# Cause fraction corrected for diagnosis confusion

## The model

Consider a population of dies that fail scan test. In our model each failing die carries one defect, of one of two kinds: **cell-internal** (inside a logic cell) or **interconnect** (in the wiring between cells). Scan diagnosis returns one call per die, naming one of the two kinds, and the call may be wrong. From the calls on $n$ dies we want the fraction of the failing population whose defect is cell-internal.

Give die $i$ two indicators. The hidden cause $Z_i$ is 1 for a cell-internal defect and 0 for an interconnect defect. The observed call $C_i$ is 1 if diagnosis says "cell-internal" and 0 if it says "interconnect". Three probabilities, the same for every die, define the model:

$$
\begin{aligned}
f&=P(Z_i=1),\\
a&=P(C_i=1\mid Z_i=1),\\
b&=P(C_i=1\mid Z_i=0).
\end{aligned}
$$

The **cause fraction** $f$ is unknown, with $0\le f\le1$. The call rates $a$ and $b$ are known, do not depend on $f$, and satisfy $0<b<a<1$. Write

$$
\Delta=a-b,\qquad k=\sum_{i=1}^n C_i,\qquad q=\frac kn .
$$

A cell-internal call comes either from a correctly diagnosed cell-internal defect or from a misdiagnosed interconnect defect, so its probability is

$$
p=fa+(1-f)b=b+\Delta f. \tag{1}
$$

Keep $p$ and $q$ apart: $p$ is a fixed property of the population, while the **observed call fraction** $q$ varies from sample to sample.

> **Predict.** If you report $q$ as the cause fraction, will you be too high or too low on average? Will more dies help?

Each call has mean $p$, so $E[q]=p$ and the bias is

$$
p-f=(1-f)b-f(1-a).
$$

The first term counts interconnect defects wrongly brought in, and the second counts cell-internal defects wrongly left out. They cancel at $f=b/(1-a+b)$. Below that value $q$ is too high on average, and above it $q$ is too low. The bias contains no $n$, so more dies do not remove it.

For independently sampled dies, each of the two routes below leads to

$$
\hat f=\frac{q-b}{a-b},\qquad E[\hat f]=f,\qquad
\operatorname{Var}\hat f=\frac{p(1-p)}{n(a-b)^2}. \tag{2}
$$

## Route 1: unbiased weights and variance components

The first method replaces each call by a number whose mean is that die's hidden cause, and then averages those numbers.

### Step 1. Choose the weights

Give die $i$ the weight $Y_i=u$ if it is called cell-internal and $Y_i=v$ if it is called interconnect. Require the mean weight to be 1 for a die with a cell-internal defect and 0 for a die with an interconnect defect:

$$
au+(1-a)v=1,\qquad bu+(1-b)v=0 .
$$

> **Predict.** Can $u$ and $v$ both lie between 0 and 1? Look at the second condition before solving.

They cannot. The second condition makes a combination of $u$ and $v$ with positive coefficients vanish, and the first forbids $u=v=0$, so one weight is negative.

Subtracting the conditions gives $\Delta(u-v)=1$. The second condition can be written $v+b(u-v)=0$, so

$$
v=-\frac b\Delta,\qquad u=\frac{1-b}\Delta .
$$

Here $v<0$, and $u>1$ because $1-b>a-b$. Both cases are covered by one formula:

$$
Y_i=\frac{C_i-b}{\Delta},\qquad E[Y_i\mid Z_i]=Z_i . \tag{3}
$$

### Step 2. Average over the dies

Define the estimator as the mean weight:

$$
\hat f=\frac1n\sum_{i=1}^n Y_i=\frac{q-b}{\Delta}.
$$

By the law of total expectation, $E[Y_i]=E[Z_i]=f$. The mean of a sum is the sum of the means, whatever the dependence between its terms, so $E[\hat f]=f$.

### Step 3. Split the variance of one weight

Write $Y_i=Z_i+e_i$, where $e_i$ is the error due to diagnosis.

> **Predict.** The size of $e_i$ can depend on which defect the die has. Does that produce a covariance between $Z_i$ and $e_i$?

It does not. Equation (3) gives $E[e_i\mid Z_i]=0$ for both values of $Z_i$. Hence $E[e_i]=0$ and $E[Z_ie_i]=0$, and the two variances add.

An indicator that equals 1 with probability $r$ is its own square, so its variance is $r-r^2=r(1-r)$. Thus $\operatorname{Var}Z_i=f(1-f)$. Given the cause, the call is an indicator with probability $a$ or $b$, and the weight is that call shifted and divided by $\Delta$. Therefore

$$
E[e_i^2\mid Z_i=1]=\frac{a(1-a)}{\Delta^2},\qquad
E[e_i^2\mid Z_i=0]=\frac{b(1-b)}{\Delta^2}.
$$

Averaging these with probabilities $f$ and $1-f$ gives

$$
\operatorname{Var}Y_i=\underbrace{f(1-f)}_{\text{sampling}}
+\underbrace{\frac{fa(1-a)+(1-f)b(1-b)}{\Delta^2}}_{\text{confusion}} . \tag{4}
$$

The sampling component is the variance we would have if the causes could be read directly. The confusion component is added by the wrong calls.

### Step 4. Combine the components

> **Predict.** Put equation (4) over the denominator $\Delta^2$. Which single probability will the numerator depend on?

It depends on the call probability $p$. The numerator of the confusion component is $p-[fa^2+(1-f)b^2]$. Expanding $p^2$ from equation (1) shows that

$$
fa^2+(1-f)b^2=p^2+f(1-f)\Delta^2 .
$$

That numerator is therefore $p(1-p)-f(1-f)\Delta^2$. After division by $\Delta^2$, its last term cancels the sampling component, leaving

$$
\operatorname{Var}Y_i=\frac{p(1-p)}{\Delta^2}.
$$

### Step 5. Take the variance of the average

Expanding the square of the sum gives

$$
\operatorname{Var}\hat f=\frac{p(1-p)}{n\Delta^2}
+\frac1{n^2}\sum_{i\ne j}\operatorname{Cov}(Y_i,Y_j). \tag{5}
$$

Now assume that the calls on any two different dies are uncorrelated. The weights are linear in the calls, so every covariance in equation (5) vanishes. This completes the first derivation of equation (2).

## Route 2: likelihood and information

The second method starts again from the model and asks how probable the observed list of calls is for each value of $f$. Its premise is that the $n$ pairs $(Z_i,C_i)$ are mutually independent.

### Step 1. Sum out the hidden causes

Let $w(z,c)$ be the probability that one die has cause $z$ and call $c$:

| True cause | Called cell-internal, $c=1$ | Called interconnect, $c=0$ |
|---|---|---|
| Cell-internal, $z=1$ | $fa$ | $f(1-a)$ |
| Interconnect, $z=0$ | $(1-f)b$ | $(1-f)(1-b)$ |

The likelihood $L(f)$ is the probability of the observed calls $c_1,\dots,c_n$. The causes are hidden, so we sum over all $2^n$ assignments of them.

> **Predict.** After that sum, does it matter which dies received the cell-internal calls, or is their number enough?

Their number is enough. Independence makes each term a product, and each $z_i$ appears in a single factor, so the sum factorises:

$$
L(f)=\sum_{z_1,\dots,z_n}\prod_{i=1}^n w(z_i,c_i)
=\prod_{i=1}^n\bigl[w(1,c_i)+w(0,c_i)\bigr].
$$

Each bracket is a column sum of the table, equal to $p$ for $c_i=1$ and $1-p$ for $c_i=0$. Hence

$$
L(f)=p^k(1-p)^{n-k},\qquad p=b+\Delta f. \tag{6}
$$

Since $b\le p\le a$, the likelihood is positive throughout $0\le f\le1$, and we may take its logarithm.

### Step 2. Find the maximum

Let $S=\partial\ln L/\partial f$. With $\partial p/\partial f=\Delta$, the chain rule gives

$$
S=\Delta\left(\frac kp-\frac{n-k}{1-p}\right)
=\frac{n\Delta\,(q-p)}{p(1-p)} .
$$

> **Predict.** At what $f$ does this slope vanish? What would happen if $a$ were equal to $b$?

The slope vanishes where the call probability matches the observed call fraction. To display that point, write $q-p=\Delta\,[(q-b)/\Delta-f]$. Then

$$
S=J(f)\,(\hat f-f),\qquad
\hat f=\frac{q-b}{\Delta},\qquad
J(f)=\frac{n\Delta^2}{p(1-p)} . \tag{7}
$$

Because $J>0$, the likelihood rises for $f<\hat f$ and falls for $f>\hat f$. If $b\le q\le a$, then $\hat f$ lies in $[0,1]$ and is the maximum-likelihood estimate. If $q<b$, the maximum over $[0,1]$ is at 0, and if $q>a$ it is at 1.

If $a$ were equal to $b$, equation (6) would not contain $f$. Every cause fraction would give the same distribution of calls, and the data could not distinguish between them.

### Step 3. Obtain the mean by differentiation

Let $\sum_c$ run over all $2^n$ possible call lists. Their probabilities satisfy $\sum_c L=1$ for every $f$. This is a finite sum of polynomials in $f$, so it can be differentiated term by term, with $\partial L/\partial f=LS$.

> **Predict.** What does the derivative of $\sum_c L=1$ say about $S$, and therefore about $\hat f$?

It says that $\sum_c LS=E[S]=0$. In equation (7) the factor $J$ is positive and does not depend on the calls, so

$$
E[\hat f]=f .
$$

### Step 4. Differentiate again for the variance

Let $T$ be any function of the calls, not containing the unknown $f$, that is unbiased for every $f$. This means $\sum_c TL=f$. Differentiating gives $E[TS]=1$, and subtracting $fE[S]=0$ gives $E[(T-f)S]=1$. Inserting equation (7),

$$
E\bigl[(T-f)(\hat f-f)\bigr]=\frac1{J}. \tag{8}
$$

> **Predict.** Which choice of $T$ turns the left side into a variance?

Choose $T=\hat f$, which Step 3 showed to be unbiased. Then

$$
\operatorname{Var}\hat f=\frac1J=\frac{p(1-p)}{n(a-b)^2}.
$$

This completes the second derivation of equation (2). It also gives $E[S^2]=J^2\operatorname{Var}\hat f=J$, which identifies $J$ as the Fisher information about $f$ in the calls.

### Step 5. Compare with other estimators

> **Predict.** Could another unbiased function of the same calls have a smaller variance?

It could not. Expand the mean square of $(T-f)-(\hat f-f)$ and use equation (8) for the cross term:

$$
E\bigl[(T-\hat f)^2\bigr]=\operatorname{Var}T-\frac2J+\frac1J
=\operatorname{Var}T-\frac1J .
$$

The left side is non-negative, so $\operatorname{Var}T\ge1/J$. This is the Cramér–Rao bound for the model, and $\hat f$ attains it.

The mean and variance in equation (2) belong to the unclipped $\hat f$, which can fall outside $[0,1]$. Clipping it to that interval gives the maximum-likelihood estimate and cannot increase its distance from the true $f$, but it introduces bias. At $f=0$, for example, the clipped estimate is non-negative and equals 1 with probability at least $b^n$, so its mean is positive.

## An error bar from the data

The variance in equation (2) contains the unknown $p$. Evaluating it at $f=\hat f$ replaces $p$ by $q$ and gives the **estimated variance**

$$
s^2=\frac{q(1-q)}{n(a-b)^2}. \tag{9}
$$

> **Predict.** Is $s^2$ too large or too small on average?

It is too small, by the factor $1-1/n$. Since $q=b+\Delta\hat f$, equation (2) gives $\operatorname{Var}q=p(1-p)/n$, and so

$$
E[q(1-q)]=p-p^2-\operatorname{Var}q=\left(1-\frac1n\right)p(1-p).
$$

For $n\ge2$, replacing $n$ by $n-1$ in equation (9) makes it an unbiased estimate of the variance.

The interconnect fraction is estimated by $1-\hat f=(a-q)/\Delta$ and has the same variance. The cell-internal estimate is the larger of the two when $\hat f>1/2$, that is, when $q>(a+b)/2$.

## Worked example

Take a model diagnosis with assumed rates $a$ = 0.90 and $b$ = 0.30. Suppose that 216 of 400 independently sampled failing dies are called cell-internal, so that $q$ = 0.540.

> **Predict.** Most of the calls say "cell-internal". Will the corrected estimate rank that cause first?

It will not, because $q$ is below the threshold $(a+b)/2$ = 0.600. The weights are $u$ = 1.17 and $v$ = −0.500. Their average over the dies gives a cell-internal fraction $\hat f$ = 0.400 and an interconnect fraction of 0.600. Equation (9) gives the standard error $s$ = 0.0415, so $\hat f$ lies 2.4 standard errors below one half.

Evaluated at $f=\hat f$, the components in equation (4) are 0.240 for sampling and 0.450 for confusion. In this model confusion supplies 65 percent of the variance. Matching the precision of error-free calls takes 2.9 times as many dies. Solving equation (9) for $n$ at the same $q$, a target standard error of 0.025 takes about 1104 dies.

The variance of one weight, $\operatorname{Var}Y_i=n\operatorname{Var}\hat f$, is plotted below against $f$ with its two components from equation (4), for $a$ = 0.90 and $b$ = 0.30. The sampling component vanishes at both ends, while the confusion component falls linearly from 0.583 at $f=0$ to 0.250 at $f=1$. With these rates, confusion is the larger component at every cause fraction, not only at the marked estimate.

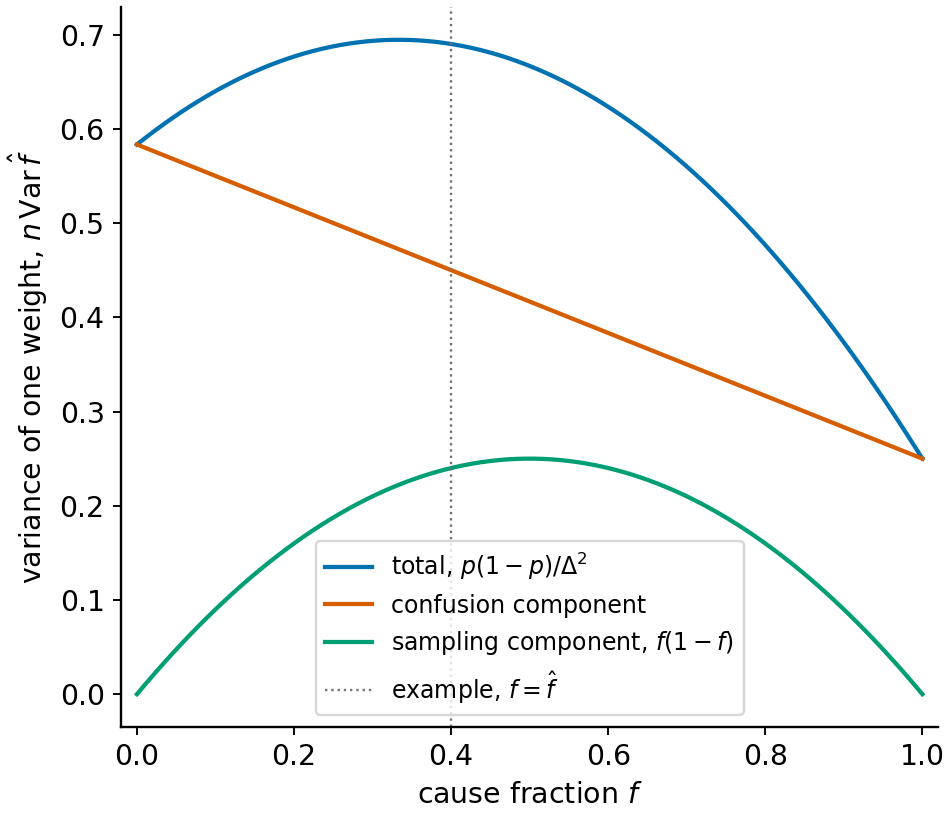

## What each route assumes

Both routes use the single-die model: two mutually exclusive causes, one call per die, a common $f$, and known rates $a>b$ that apply to the dies being sampled. They differ in what they require of the dies jointly.

| Question | Route 1: weights | Route 2: likelihood |
|---|---|---|
| What selects $\hat f$? | Mean weight equal to the hidden cause | Zero slope of the log-likelihood |
| Premise for $E[\hat f]=f$ | Single-die model | Single-die model and mutual independence |
| Premise for the variance | Pairwise uncorrelated calls | Mutual independence |
| Additional result | Sampling and confusion components | Least variance among unbiased estimators |

### Uncorrelated calls are a weaker premise

Take three dies with $p=1/2$, which requires $b\le1/2\le a$. Let the call lists 000, 011, 101 and 110 each have probability $1/4$. Given its call $c$, let each die have cause $z$ with probability $2w(z,c)$, so that the single-die model holds.

> **Predict.** Which route applies to these dies?

Route 1 applies. Any two dies show 00, 01, 10 and 11 with equal probability, so their calls are uncorrelated. Directly, $k$ has mean $3/2$ and variance $3/4=np(1-p)$, in agreement with equation (2). The premise of Route 2 fails, because equation (6) would give all eight lists probability $1/8$.

### Dies that share a wafer

Let the sample consist of independent wafers with $m$ failing dies each. Each wafer has its own cause fraction $G$, drawn with mean $f$ and variance $\tau^2$. Given $G$, its dies are independent, with the same $a$ and $b$ as before.

> **Predict.** Does the mean of $\hat f$ change, or its variance, or both?

The variance changes and the mean does not. Each die still has probability $f$ of a cell-internal defect, so Step 2 of Route 1 stands. For two dies on one wafer, $E[Y_iY_j]=E[G^2]=f^2+\tau^2$, so their covariance is $\tau^2$. There are $n(m-1)$ such ordered pairs, and equation (5) becomes

$$
\operatorname{Var}\hat f=\frac{p(1-p)}{n\Delta^2}+\frac{(m-1)\tau^2}{n}.
$$

With 25 dies per wafer and an assumed $\tau$ = 0.10, the standard error in the example rises from 0.0415 to 0.0482. For $m>1$ and $\tau>0$ the dies are dependent, so the factorisation behind equation (6) is lost.

### A fixed batch as the target

Suppose the target is the fraction $\phi=\frac1n\sum_i Z_i$ among the dies actually diagnosed. Hold their causes fixed, and let the calls be independent with rates $a$ and $b$. Route 1 gives $\hat f-\phi=\frac1n\sum_i e_i$, which has mean zero and variance

$$
\operatorname{Var}(\hat f\mid Z_1,\dots,Z_n)
=\frac{\phi\,a(1-a)+(1-\phi)\,b(1-b)}{n\Delta^2}.
$$

The sampling component has dropped out. At $\phi=\hat f$, the standard error in the example is 0.0335. Route 2 summed over randomly drawn causes in its first step, so its variance refers to the population fraction $f$.

### Call rates that are not the true ones

Suppose the correction uses fixed values $a'>b'$ while the true rates are $a$ and $b$. The estimate is then $\hat f'=(q-b')/(a'-b')$.

> **Predict.** Does the resulting error average away as $n$ grows?

It does not. Inserting $E[q]=fa+(1-f)b$ gives

$$
E[\hat f']-f=\frac{f(a-a')+(1-f)(b-b')}{a'-b'},
$$

which contains no $n$. In the example, take the true $f$ to be 0.400, keep $a'=a$, and use an assumed mistaken value $b'$ = 0.25. The bias is 0.0462, larger than the standard error of 0.0415 found with the true rates. Equation (9) contains no term for this error, because both routes take $a$ and $b$ as known.